# Magnon-drag thermopower from momentum balance

A temperature gradient along a ferromagnetic metal line sets up a pressure gradient in its gas of magnons. The magnons drift towards the cold end and push on the charge carriers. Under open-circuit conditions an electric field must hold the carriers back, and this field, divided by the temperature gradient, is the magnon-drag part of the thermopower. The derivation computes the magnon pressure, then the share of its gradient that reaches the carriers, then the field.

## 1. Premises and conventions

The line lies along $x$, and its temperature $T(x)$ varies slowly. All results are to first order in $dT/dx$ and in the drift velocities, in the steady state. The elementary charge $e$ is positive, and the carriers have charge $q=+e$ or $q=-e$.

The thermopower $S$ is defined at zero current by
$$E^*=S\,\frac{dT}{dx},\qquad E^*=E-\frac1q\frac{d\mu}{dx},$$
where $E$ is the electric field and $\mu$ the chemical potential of the carriers without its electrostatic part. The field $E^*$ is the one whose line integral a voltmeter reads.

The model rests on five premises.

1. **Magnon spectrum.** There is one isotropic branch without a gap, $\varepsilon=Dk^2$. The stiffness $D$ does not depend on temperature or position, and integrals over $k$ run to infinity.
2. **Magnon equilibrium.** Magnons have the local temperature $T(x)$ and zero chemical potential, so their equilibrium occupation is $n_0=1/(e^{\varepsilon/k_BT}-1)$.
3. **Hydrodynamic regime.** Collisions among magnons conserve their total momentum and are frequent enough to bring the occupation to the drifted form $n_0(\varepsilon-\hbar k_xw)$, with drift velocity $w$.
4. **Two ways to lose momentum.** Magnons lose momentum to the lattice, including its defects and boundaries, with time constant $\tau_m$. They exchange momentum with the carriers with time constant $\tau_{em}$, at a rate proportional to the difference of the two drift velocities. What the magnons lose in this exchange the carriers gain.
5. **Carriers.** There is one species with density $n$, a positive parabolic effective mass $m^*$ and drift velocity $v$. Its momentum loss to the lattice is proportional to $v$.

"Momentum" means crystal momentum $\hbar k$ throughout, and processes that transfer a reciprocal lattice vector between magnons and carriers are left out.

## 2. The pressure of the magnon gas

Write $\int_k$ for $\int d^3k/(2\pi)^3$. Each magnon carries momentum $\hbar k_x$ at velocity
$$v_x=\frac1\hbar\frac{\partial\varepsilon}{\partial k_x}=\frac{2Dk_x}{\hbar}.$$
The flux of $x$-momentum along $x$ is the pressure:
$$p=\int_k \hbar k_x\,v_x\,n_0=2D\int_k k_x^2\,n_0 .$$
The occupation $n_0$ depends on the length of $\mathbf k$ alone, so $k_x^2$ may be replaced by its angular average $k^2/3$:
$$p=\frac23\int_k Dk^2\,n_0=\frac23\,u ,$$
where $u$ is the magnon energy density. The factor $2/3$ comes from the quadratic dispersion, through $k\,d\varepsilon/dk=2\varepsilon$, and from the three dimensions.

Drift does not alter this pressure to first order. Expanding the drifted occupation gives
$$n_0(\varepsilon-\hbar k_xw)=n_0+\hbar k_xw\left(-\frac{\partial n_0}{\partial\varepsilon}\right)+\dots$$
The correction is odd in $k_x$, while the weight $\hbar k_xv_x$ is even, so their product integrates to zero.

## 3. Energy, heat capacity and pressure gradient

Substitute $x_k=Dk^2/k_BT$ in the energy integral. Then
$$k^2dk=\frac12\left(\frac{k_BT}{D}\right)^{3/2}x_k^{1/2}\,dx_k ,$$
and with $d^3k=4\pi k^2dk$,
$$u=\frac{k_BT}{4\pi^2}\left(\frac{k_BT}{D}\right)^{3/2}\int_0^\infty\frac{x_k^{3/2}\,dx_k}{e^{x_k}-1}.$$
The integral equals $\Gamma(5/2)\,\zeta(5/2)$, as expanding the denominator in powers of $e^{-x_k}$ and integrating term by term shows. Since $u\propto T^{5/2}$, the heat capacity per volume is
$$C_m=\frac{du}{dT}=\frac52\frac uT=c\,k_B\left(\frac{k_BT}{D}\right)^{3/2},$$
$$c=\frac{5\,\Gamma(5/2)\,\zeta(5/2)}{8\pi^2}=\frac{15\,\zeta(5/2)}{32\,\pi^{3/2}} .$$
The last form uses $\Gamma(5/2)=3\sqrt\pi/4$. Numerically, $c=$ 0.113.

The pressure depends on position through $T(x)$, so
$$\frac{dp}{dx}=\frac{dp}{dT}\frac{dT}{dx}=\frac23\,C_m\,\frac{dT}{dx}.$$

The coefficient $2C_m/3$ is also the magnon entropy density $s_m$. Because $C_m\propto T^{3/2}$,
$$s_m=\int_0^T\frac{C_m(T')}{T'}\,dT'=\frac23\,C_m(T).$$
This agrees with the thermodynamic identity $dp/dT=s_m$ for a gas at fixed zero chemical potential.

## 4. How much momentum does the drifting gas hold?

The magnon momentum density follows from the first-order term of the drifted occupation:
$$g=\int_k\hbar k_x\,\hbar k_xw\left(-\frac{\partial n_0}{\partial\varepsilon}\right)=\frac{\hbar^2w}{3}\,\frac1{2\pi^2}\int_0^\infty k^4\left(-\frac{\partial n_0}{\partial\varepsilon}\right)dk .$$
With $\partial/\partial\varepsilon=(2Dk)^{-1}\partial/\partial k$ and one integration by parts,
$$\int_0^\infty k^4\left(-\frac{\partial n_0}{\partial\varepsilon}\right)dk=\frac1{2D}\int_0^\infty k^3\left(-\frac{dn_0}{dk}\right)dk=\frac3{2D}\int_0^\infty k^2n_0\,dk .$$
The boundary term $k^3n_0$ vanishes at both ends: near $k=0$ it is proportional to $k$, and at large $k$ it falls off exponentially. Hence
$$g=\rho\,w,\qquad \rho=n_m\frac{\hbar^2}{2D},$$
where $n_m=\int_kn_0$ is the magnon density. The drifting gas behaves like $n_m$ particles per volume, each of mass $\hbar^2/2D$.

## 5. Momentum balance of the magnons

In the steady state, the kinetic equation for the magnon occupation $f$ is
$$v_x\frac{\partial f}{\partial x}=\left(\frac{\partial f}{\partial t}\right)_{\rm coll}.$$
There is no force term, because $D$ does not depend on position. Multiply by $\hbar k_x$ and integrate over $\mathbf k$. The left side becomes $dp/dx$. On the right, collisions among magnons drop out because they conserve momentum. The two loss channels remain:
$$\frac{dp}{dx}=-\frac{\rho w}{\tau_m}-\frac{\rho\,(w-v)}{\tau_{em}} .$$

At zero current the carriers have $v=0$. Solving for the magnon momentum gives
$$\rho w=-\frac{dp}{dx}\,\frac{\tau_m\tau_{em}}{\tau_m+\tau_{em}} .$$
The minus sign says that magnons drift from high to low pressure, thus from hot to cold.

The force per volume that the magnons exert on the carriers is the momentum passed on per unit time:
$$F=\frac{\rho w}{\tau_{em}}=-\frac{dp}{dx}\,\frac{\tau_m}{\tau_m+\tau_{em}}=-\frac{dp/dx}{1+\tau_{em}/\tau_m} .$$
The last factor is a branching ratio, the fraction of the magnon momentum that ends up in the carriers instead of the lattice. The mass density $\rho$ has cancelled.

**Which time is $\tau_{em}$?** It is the time in which *magnons* lose momentum to carriers. The carriers see the same exchange with another time constant, $\tau_c$, defined by writing the force as $nm^*(w-v)/\tau_c$. Equating the two expressions for the force gives
$$\tau_c=\tau_{em}\,\frac{nm^*}{\rho} .$$
Putting $\tau_c$ in place of $\tau_{em}$ in the branching ratio would therefore give a wrong result unless $nm^*=\rho$.

## 6. Momentum balance of the carriers

Four forces per volume could act on the carriers: the electric force $nqE$, their own pressure gradient $-dp_c/dx$, the magnon force $F$ and friction with the lattice. Friction vanishes at $v=0$, so
$$0=nqE-\frac{dp_c}{dx}+F .$$
The Gibbs–Duhem relation for the carriers, with entropy density $s_c$, reads
$$\frac{dp_c}{dx}=n\frac{d\mu}{dx}+s_c\frac{dT}{dx} .$$
Inserting it and collecting $E-(1/q)\,d\mu/dx=E^*$ gives
$$nq\,E^*=s_c\frac{dT}{dx}-F=\left[s_c+\frac{2C_m/3}{1+\tau_{em}/\tau_m}\right]\frac{dT}{dx} .$$

Division by $nq\,dT/dx$ yields the thermopower as a sum of two terms. The first, $s_c/(nq)$, is the diffusion part and exists without magnons. The second is the magnon-drag thermopower:

$$\boxed{\,S_{md}=\frac23\,\frac{C_m}{nq}\,\frac1{1+\tau_{em}/\tau_m},\qquad C_m=c\,k_B\left(\frac{k_BT}{D}\right)^{3/2}}$$

It holds under the five premises of Section 1.

## 7. Reading the result

**Sign.** Every factor except $q$ is positive, so $S_{md}$ has the sign of the carrier charge: negative for electrons, positive for holes.

**Entropy per charge.** With $2C_m/3=s_m$ the result reads
$$S_{md}=\frac{s_m}{nq}\,\frac1{1+\tau_{em}/\tau_m} .$$
If magnons lose momentum mainly to the carriers, $\tau_{em}\ll\tau_m$, the drag thermopower tends to the magnon entropy per unit of carrier charge. In the opposite limit, $\tau_{em}\gg\tau_m$, it tends to $(s_m/nq)(\tau_m/\tau_{em})$, and the lattice takes most of the push.

**Temperature law.** If $n$ and the ratio $r=\tau_{em}/\tau_m$ do not depend on temperature, $S_{md}\propto T^{3/2}$. If instead $r\propto T^a$, differentiating the logarithm gives the local exponent
$$\frac{d\ln|S_{md}|}{d\ln T}=\frac32-a\,\frac{r}{1+r} .$$
A fitted exponent of $3/2$ thus requires $a=0$ or $r\ll1$ within this model.

## 8. Cross-check through the Peltier effect

The same coefficient can be found from the reverse experiment: drive a current at uniform temperature and compute the heat it carries. None of the coefficients in this model depends on the sense of the magnetisation, so the Kelvin relation $\Pi=TS$ must hold, where $\Pi$ is the heat current divided by the charge current.

At uniform temperature $dp/dx=0$, and the magnon balance becomes
$$0=-\frac{w}{\tau_m}-\frac{w-v}{\tau_{em}}\quad\Rightarrow\quad w=\frac{v}{1+\tau_{em}/\tau_m} .$$
The carriers now drag the magnons along. The magnon heat current is
$$J_m=\int_k\varepsilon\,v_x\,\hbar k_xw\left(-\frac{\partial n_0}{\partial\varepsilon}\right)=\frac{2D^2w}{3}\,\frac1{2\pi^2}\int_0^\infty k^6\left(-\frac{\partial n_0}{\partial\varepsilon}\right)dk .$$
The integration by parts of Section 4, applied to this higher power of $k$, gives
$$J_m=\frac{Dw}{3}\,\frac{5}{2\pi^2}\int_0^\infty k^4n_0\,dk=\frac53\,u\,w .$$
From $C_m=5u/(2T)$ it follows that $5u/3=2C_mT/3$. Dividing by the charge current $nqv$,
$$\Pi_{md}=\frac{J_m}{nqv}=\frac{2C_mT}{3nq}\,\frac1{1+\tau_{em}/\tau_m}=T\,S_{md} .$$
The Peltier route therefore reproduces both the factor $2/3$ and the branching ratio.

## 9. Numerical illustration: a metal line from 100 K to 600 K

A model ferromagnetic metal line stands in for a cobalt line. Its parameters are assumed, so the results belong to the model and are not data for cobalt:

- stiffness $D=$ 500 meV Å², assumed;
- carrier density $n=$ 5 × 10²² cm⁻³, assumed, with electrons as carriers, $q=-e$;
- ratio $\tau_{em}/\tau_m=$ 0.5, assumed independent of temperature.

**One temperature in full.** At 300 K the thermal energy is $k_BT=$ 25.9 meV, and $(k_BT/D)^{3/2}=$ 1.18 × 10²² cm⁻³. Multiplying by $c\,k_B$ gives $C_m=$ 1.83 × 10⁴ J/(m³ K). The magnon entropy per carrier is $2C_m/(3n)=$ 0.0177 $k_B$. The branching ratio is 0.667. Together they give $S_{md}=$ −1.02 × 10⁻⁶ V/K.

**The range of temperatures.** The same formulas give:

| $T$ (K) | $C_m$ (J/(m³ K)) | $S_{md}$ (V/K) |
|---|---|---|
| 100 | 3530 | −1.96 × 10⁻⁷ |
| 300 | 1.83 × 10⁴ | −1.02 × 10⁻⁶ |
| 600 | 5.18 × 10⁴ | −2.88 × 10⁻⁶ |

From the first row to the last, the $T^{3/2}$ law raises the magnitude by a factor of 14.7.

The plot below shows $S_{md}$ against temperature for three ratios $\tau_{em}/\tau_m$, each independent of temperature, with $D=$ 500 meV Å² and $n=$ 5 × 10²² cm⁻³ held fixed. The thermopower becomes more negative on heating, and at every temperature its magnitude is largest in the limit $\tau_{em}/\tau_m\to0$, where it equals the magnon entropy per unit of carrier charge. A larger ratio brings the curve closer to zero, because the lattice takes more of the magnon momentum.

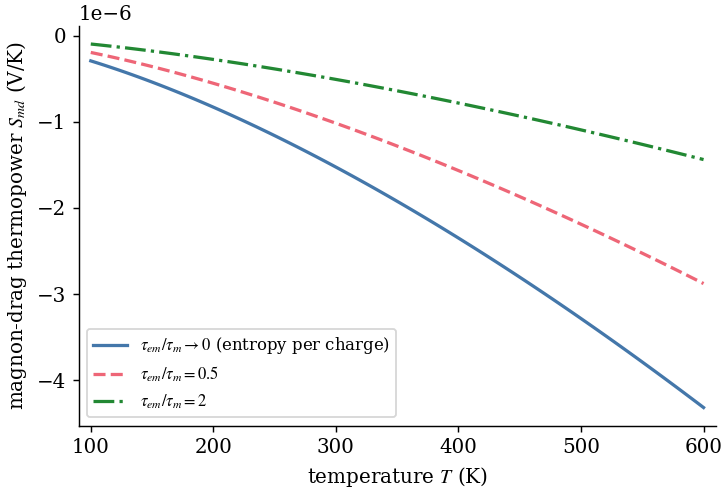

**The upper limit of the integrals.** Suppose the magnon branch ends at an assumed zone radius of 1.5 Å⁻¹. At 600 K the magnons beyond this radius supply a fraction 1.98 × 10⁻⁷ of the integral for $C_m$. At lower temperatures the cut lies at a larger $x_k$, and the fraction is smaller still. Extending the integrals to infinity is therefore consistent with this model over the whole range.

**Voltage along the line.** Let the cold end be at $T_1=$ 100 K and the hot end at $T_2=$ 600 K. The drag contribution to the open-circuit voltage of the line, hot end minus cold end, is
$$V=-\int_{T_1}^{T_2}S_{md}\,dT=-\frac25\left[T_2S_{md}(T_2)-T_1S_{md}(T_1)\right],$$
where the second form follows from $S_{md}\propto T^{3/2}$. The model gives $V=$ 0.683 mV. The hot end is positive, because the magnons push electrons towards the cold end until the field balances the push.